\section*{Evaporation and pumping of a low-volatility fluoride: limits and scaling}

\subsection*{Problem and premises}

A fluoride residue covers an area $A$ of a warm chamber lid and is removed by evaporation and pumping. Find the greatest sustained removal rate, its dimensionless form, its regimes and crossovers, and the time needed to clear the lid. Evaluate the results for a model of a MoF$_5$ residue.

The solution holds under the following premises, with $k$ the Boltzmann constant.
\begin{enumerate}
\item Residue, walls and vapour are held at one temperature $T$. The residue is a pure condensed phase whose saturation pressure $p_s(T)$ does not depend on its thickness or shape.
\item The vapour is an ideal gas of one species of molecular mass $m$, without carrier gas. It has a uniform number density $n$ in the chamber volume $V$ and a Maxwell velocity distribution.
\item A fraction $a$ of the molecules that strike the residue condenses, with $0<a\le 1$. Neither $a$ nor the emitted flux depends on $n$. Bare walls neither take up nor release vapour, and no reaction occurs.
\item The pump removes $Sn$ molecules per unit time and returns none. The effective pumping speed $S$ is a volume per unit time, referred to the chamber and independent of $n$.
\end{enumerate}

\subsection*{(a) The limiting rate}

The flux of molecules onto a surface is the Maxwell average of the normal velocity $v_z$ over the incoming half of the distribution:
\begin{equation}
n\int_0^\infty v_z\sqrt{\frac{m}{2\pi kT}}\,e^{-mv_z^2/2kT}\,dv_z=\frac{nv}{4},
\qquad v=\sqrt{\frac{8kT}{\pi m}} .
\end{equation}
Thus $v$ is the mean molecular speed, and the condensing flux is $anv/4$. At saturation the density is $n_s=p_s/kT$ and emission cancels condensation, so the emitted flux is $an_sv/4$. By premise 3 it keeps this value at every $n$, which makes $a$ the evaporation coefficient as well. The net loss from the residue is
\begin{equation}
J=C\,(n_s-n),\qquad C=\frac{avA}{4},
\end{equation}
where the surface conductance $C$ is a volume per unit time. The balance of molecules in the gas reads
\begin{equation}\label{eq:balance}
V\frac{dn}{dt}=C\,(n_s-n)-Sn .
\end{equation}
Its steady solution is $n_\infty=n_sC/(S+C)$, and the molecular removal rate $R=Sn_\infty$ is
\begin{equation}\label{eq:rate}
\boxed{R=\frac{p_s/kT}{\dfrac{1}{S}+\dfrac{4}{avA}}}
\end{equation}
The surface and the pump therefore act as two resistances, $1/C$ and $1/S$, in series.

To see in what sense $R$ is a maximum, let the covered area change with time without exceeding $A$, so that the conductance is $C'(t)\le C$. At $n=n_\infty$ the right side of the balance equals $(C'-C)(n_s-n_\infty)$, which is not positive. A density that starts at or below $n_\infty$ cannot rise above it, and the flow $Sn$ out of the chamber cannot exceed $R$.

\subsection*{(b) Dimensional analysis}

The volume multiplies a time derivative in Eq.~\eqref{eq:balance} and drops out of the steady state. Seven quantities remain: $R$, $p_s$, $kT$, $m$, $A$, $S$ and $a$. With molecule counts treated as pure numbers they involve mass, length and time, and $p_s$, $kT$ and $m$ are dimensionally independent. The Buckingham theorem then gives four groups, which may be chosen as
\begin{equation}
\frac{R}{n_sS},\qquad a,\qquad \frac{S}{vA},\qquad n_sA^{3/2}.
\end{equation}

Two properties of the balance reduce this set. It is linear and homogeneous in $n$ and $n_s$, so $R\propto n_s$ and the first group cannot depend on the last. It contains $a$ and $A$ through the product $aA$, so the two middle groups merge into
\begin{equation}
x=\frac{S}{C}=\frac{4S}{avA}.
\end{equation}
Hence $R/(n_sS)$ is a function of the single variable $x$. Equation~\eqref{eq:rate} supplies that function:
\begin{equation}\label{eq:scaled}
\frac{R}{n_sS}=\frac{n_\infty}{n_s}=\frac{1}{1+x},
\qquad
\frac{R}{n_sC}=\frac{x}{1+x}.
\end{equation}
Multiplying $S$ and $A$ by a common factor leaves $x$ and the vapour pressure unchanged and multiplies $R$ by that factor.

\subsection*{(c) The two regimes and their corrections}

For $x\ll1$, dividing out Eq.~\eqref{eq:scaled} with its remainder gives
\begin{equation}\label{eq:small}
R=n_sS\left(1-x+\frac{x^2}{1+x}\right).
\end{equation}
This is the pump-limited regime. The vapour is close to saturation, and the leading term contains none of $a$, $A$ and $m$. The fraction of emitted molecules that condense again is $n_\infty/n_s=1/(1+x)$, which tends to one.

For $x\gg1$ the corresponding form is
\begin{equation}\label{eq:large}
R=n_sC\left(1-\frac1x+\frac{1}{x(1+x)}\right),
\qquad n_sC=\frac{aAp_s}{\sqrt{2\pi mkT}} .
\end{equation}
This is the evaporation-limited regime. Its leading term is the Hertz--Knudsen rate into a vacuum and does not contain $S$.

Both asymptotes lie above the true rate, by the relative amounts
\begin{equation}\label{eq:errors}
\frac{n_sS-R}{R}=x,\qquad \frac{n_sC-R}{R}=\frac1x .
\end{equation}
A relative error of at most $\epsilon$ therefore requires $x\le\epsilon$ for the first and $x\ge1/\epsilon$ for the second. The asymptotes cross at $x=1$, where $R$ is half of either. For every $x$,
\begin{equation}
\tfrac12\,n_s\min(S,C)\le R<n_s\min(S,C).
\end{equation}

\subsection*{(d) The crossover of each parameter}

Vary one parameter at a time, holding $p_s$ fixed when $m$ varies and holding $S$ and $a$ fixed when $T$ varies. The condition $x=1$ gives
\begin{equation}\label{eq:cross}
S_\times=\frac{avA}{4},\qquad
a_\times=\frac{4S}{vA},\qquad
A_\times=\frac{4S}{av},
\end{equation}
\begin{equation}
m_\times=\frac{kT\,a^2A^2}{2\pi S^2},\qquad
T_\times=\frac{2\pi mS^2}{k\,a^2A^2}.
\end{equation}
In these terms
\begin{equation}
x=\frac{S}{S_\times}=\frac{a_\times}{a}=\frac{A_\times}{A}
=\sqrt{\frac{m}{m_\times}}=\sqrt{\frac{T_\times}{T}} .
\end{equation}
Substitution into Eqs.~\eqref{eq:small} and \eqref{eq:large} gives $R$ with its leading correction on each side. Here $n_s$ and $C$ are taken at the current parameter values.

\begin{center}
\begin{tabular}{lll}
Parameter & Far below crossover & Far above crossover\\
\hline
$S$ & $n_sS\,(1-S/S_\times)$ & $n_sC\,(1-S_\times/S)$\\
$a$ & $n_sC\,(1-a/a_\times)$ & $n_sS\,(1-a_\times/a)$\\
$A$ & $n_sC\,(1-A/A_\times)$ & $n_sS\,(1-A_\times/A)$\\
$m$ & $n_sS\,(1-\sqrt{m/m_\times})$ & $n_sC\,(1-\sqrt{m_\times/m})$\\
$T$ & $n_sC\,(1-\sqrt{T/T_\times})$ & $n_sS\,(1-\sqrt{T_\times/T})$
\end{tabular}
\end{center}

The saturation pressure has no crossover, because it is absent from $x$. Low volatility makes removal slow without deciding which resistance dominates. Since $a\le1$, the crossover in $a$ can be reached when $S\le vA/4$; for larger $S$, every admissible $a$ gives $x>1$.

The local scaling exponents follow by logarithmic differentiation of Eq.~\eqref{eq:rate}:
\begin{equation}\label{eq:exponents}
\frac{\partial\ln R}{\partial\ln S}=\frac{1}{1+x},\qquad
\frac{\partial\ln R}{\partial\ln a}=\frac{\partial\ln R}{\partial\ln A}
=\frac{\partial\ln R}{\partial\ln v}=\frac{x}{1+x}.
\end{equation}
Because $v\propto m^{-1/2}$, the exponent of $m$ is $-x/[2(1+x)]$. Doubling $S$ multiplies the rate by $2(1+x)/(1+2x)$, and unlimited pumping multiplies it by $1+1/x$. Raising the evaporation coefficient from $a$ to one multiplies it by $(1+x)/(1+ax)$.

\subsection*{(e) Temperature}

Take a constant enthalpy of evaporation $H$ per molecule and set the volume of the condensed phase to zero beside that of the vapour. The Clausius--Clapeyron equation then integrates from a reference temperature $T_0$ to
\begin{equation}\label{eq:ps}
p_s(T)=p_s(T_0)\exp\left[\frac{H}{k}\left(\frac1{T_0}-\frac1T\right)\right].
\end{equation}
Define the apparent activation energy as $E=kT^2\,d\ln R/dT$ at fixed $S$, $a$ and $A$. The pressure contributes $H$, the factor $1/T$ in $n_s$ contributes $-kT$, and $v\propto T^{1/2}$ contributes $kT/2$ times its exponent in Eq.~\eqref{eq:exponents}:
\begin{equation}\label{eq:energy}
E=H-kT+\frac{kT}{2}\,\frac{x}{1+x}.
\end{equation}
To first order, $E\simeq H-kT+kTx/2$ for small $x$ and $E\simeq H-kT/2-kT/(2x)$ for large $x$. The two limits differ by $kT/2$, and $R$ rises with temperature in both regimes whenever $H\ge kT$.

Heating from $T_0$ to $T_1$ gains as much as unlimited pumping at $T_0$ if $R(T_1)/R(T_0)=1+1/x$. Holding $E$ at its initial value gives the estimate
\begin{equation}\label{eq:T1}
\frac1{T_1}\simeq\frac1{T_0}-\frac{k}{E}\ln\left(1+\frac1x\right),
\end{equation}
with $x$ and $E$ evaluated at $T_0$.

\subsection*{(f) Chamber volume and film thickness}

For an initially empty chamber and constant $A$, Eq.~\eqref{eq:balance} has the solution
\begin{equation}
n=n_\infty\left(1-e^{-t/\tau}\right),\qquad \tau=\frac{V}{S+C}.
\end{equation}
The relaxation time is $\tau\simeq(V/C)(1-x)$ for small $x$ and $\tau\simeq(V/S)(1-1/x)$ for large $x$. The larger of $S$ and $C$ thus sets the relaxation, while the smaller sets the steady rate. The surface loses molecules at the rate
\begin{equation}\label{eq:J}
J=R\left(1+\frac{e^{-t/\tau}}{x}\right).
\end{equation}
This exceeds $R$ while the gas is filling, although the pumped flow $Sn$ stays below $R$.

A uniform film of thickness $h$ and molecular number density $n_c$ holds $N_0=n_cAh$ molecules. Removal at the steady rate would take
\begin{equation}\label{eq:t0}
t_0=\frac{N_0}{R}=\frac{n_ch}{n_s}\left(\frac{A}{S}+\frac{4}{av}\right).
\end{equation}
At fixed thickness, $t_0$ becomes independent of area for $A\ll A_\times$ and proportional to area for $A\gg A_\times$. Integrating Eq.~\eqref{eq:J} until the film is gone gives the clearing time $t_c$ through
\begin{equation}\label{eq:tc}
t_0=t_c+\frac{\tau}{x}\left(1-e^{-t_c/\tau}\right).
\end{equation}

For a thick film or a small chamber, $t_c\gg\tau$ and $t_c\simeq t_0-\tau/x$, with the remainder $(\tau/x)e^{-t_c/\tau}$. For a thin film or a large chamber, $t_c\ll\tau$. Expanding the exponential to second order and using $\tau(1+x)=V/C$ gives $N_0\simeq n_sCt_c\left(1-\tfrac{1}{2}\,Ct_c/V\right)$, which inverts to
\begin{equation}
t_c\simeq\frac{N_0}{n_sC}\left(1+\frac{N_0}{2n_sV}\right).
\end{equation}
The pump appears in neither term, because the film evaporates into the chamber volume before the pump acts. Setting $t_c=\tau$ in Eq.~\eqref{eq:tc} locates the crossover thickness:
\begin{equation}\label{eq:hcross}
h_\times=\frac{n_sV}{n_cA}\,\frac{x+1-e^{-1}}{(1+x)^2}.
\end{equation}

\subsection*{(g) A residue that shrinks in area}

Let the same $N_0$ molecules form equal patches of total initial surface area $A$ that keep their shape as they shrink. When a fraction $y$ of the molecules remains, the area is $Ay^{2/3}$ and the resistance ratio is $xy^{-2/3}$, where $x$ denotes the initial value. In the limit $V\to0$, Eq.~\eqref{eq:rate} holds at each instant, so $N_0\,dy/dt=-n_sS/(1+xy^{-2/3})$. The patches vanish after
\begin{equation}\label{eq:patch}
t_p=\frac{N_0}{n_sS}\int_0^1\left(1+xy^{-2/3}\right)dy
=t_0\,\frac{1+3x}{1+x}.
\end{equation}
The ratio $t_p/t_0$ behaves as $1+2x$ for small $x$ and as $3-2/x$ for large $x$.

A residue that starts with $x<1$ crosses to the evaporation-limited side at $y=x^{3/2}$. The integral from zero to this value is $4x^{3/2}$, so the final stage takes the fraction $4x^{3/2}/(1+3x)$ of $t_p$.

\subsection*{(h) Numbers for a model MoF$_5$ residue}

The given conditions are $T_0=320$ K, $A=0.1$ m$^2$, $S=0.1$ m$^3$/s, $V=0.05$ m$^3$ and $h=5000$ nm. The vapour is assumed to consist of single MoF$_5$ molecules, with the given mass $m=190.9$ amu. The assumed model parameters are $p_s(T_0)=10$ Pa, $a=0.1$, $H=0.7$ eV and $n_c=1.0 \times 10^{28}$ m$^{-3}$. All the results below belong to this model and are not measured properties of MoF$_5$.

\paragraph{Rate.} The mean speed is $v=188$ m/s and the saturation density is $n_s=2.26 \times 10^{21}$ m$^{-3}$. Then $C=0.471$ m$^3$/s and $x=0.212$, so the pump is the larger resistance. Equation~\eqref{eq:rate} gives
\begin{equation}
R=1.87 \times 10^{20}\ \mathrm{s^{-1}} .
\end{equation}
The steady vapour pressure is $8.25$ Pa, and the film recedes at $R/(n_cA)=187$ nm/s. By Eq.~\eqref{eq:errors}, the pump-limited asymptote is too high by $21.2$\,\%.

\paragraph{Crossovers.} Equation~\eqref{eq:cross} gives $S_\times=0.471$ m$^3$/s, $a_\times=0.0212$ and $A_\times=212$ cm$^2$. The table follows the pumping speed through its crossover, with $t_0$ from Eq.~\eqref{eq:t0}.

\begin{center}
\begin{tabular}{cccc}
$S$ (m$^3$/s) & $x$ & $R$ (s$^{-1}$) & $t_0$ (s)\\
\hline
$0.0100$ & $0.0212$ & $2.22 \times 10^{19}$ & $226$\\
$0.100$ & $0.212$ & $1.87 \times 10^{20}$ & $26.8$\\
$0.471$ & $1$ & $5.33 \times 10^{20}$ & $9.38$\\
$10$ & $21.2$ & $1.02 \times 10^{21}$ & $4.91$\\
$\infty$ & $\infty$ & $1.07 \times 10^{21}$ & $4.69$
\end{tabular}
\end{center}

Doubling $S$ multiplies the rate by $1.70$, which is more than the factor $1.19$ obtained by raising $a$ to one. Unlimited pumping gives the factor $5.71$.

A broad bend joins the pump-limited line $n_sS$ to the evaporation-limited plateau $n_sC=1.07 \times 10^{21}$ s$^{-1}$ in the plot of $R$ against $S$, drawn for the model residue at fixed $T_0=320$ K, $A=0.1$ m$^2$ and $a=0.1$. The full rate stays below both asymptotes and is half of either where they cross, at $S_\times=0.471$ m$^3$/s. The given pump lies below this crossover, where the rate still rises almost in proportion to $S$.

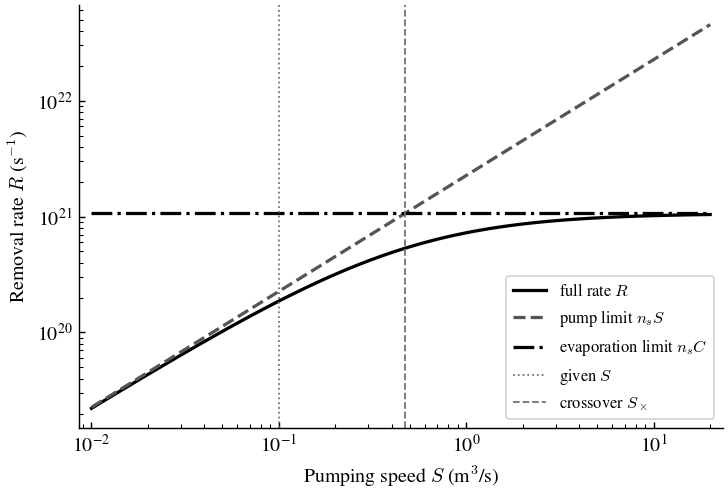

\paragraph{Heating.} Equation~\eqref{eq:energy} gives $E=0.675$ eV. The estimate \eqref{eq:T1} for the temperature that matches unlimited pumping is $344.53$ K. Solving Eqs.~\eqref{eq:rate} and \eqref{eq:ps} numerically gives $T_1=344.57$ K. There $x=0.205$, so the pump remains the larger resistance.

\paragraph{Clearing.} The relaxation time is $\tau=0.0876$ s, and Eq.~\eqref{eq:hcross} gives $h_\times=65.0$ nm. The given film lies on the thick side, and Eq.~\eqref{eq:tc} yields $t_c=26.4$ s, shorter than $t_0$ by $0.412$ s. For shrinking patches Eq.~\eqref{eq:patch} gives $t_p=36.2$ s. The last $9.78$\,\% of those molecules leave on the evaporation-limited side and take $23.9$\,\% of that time.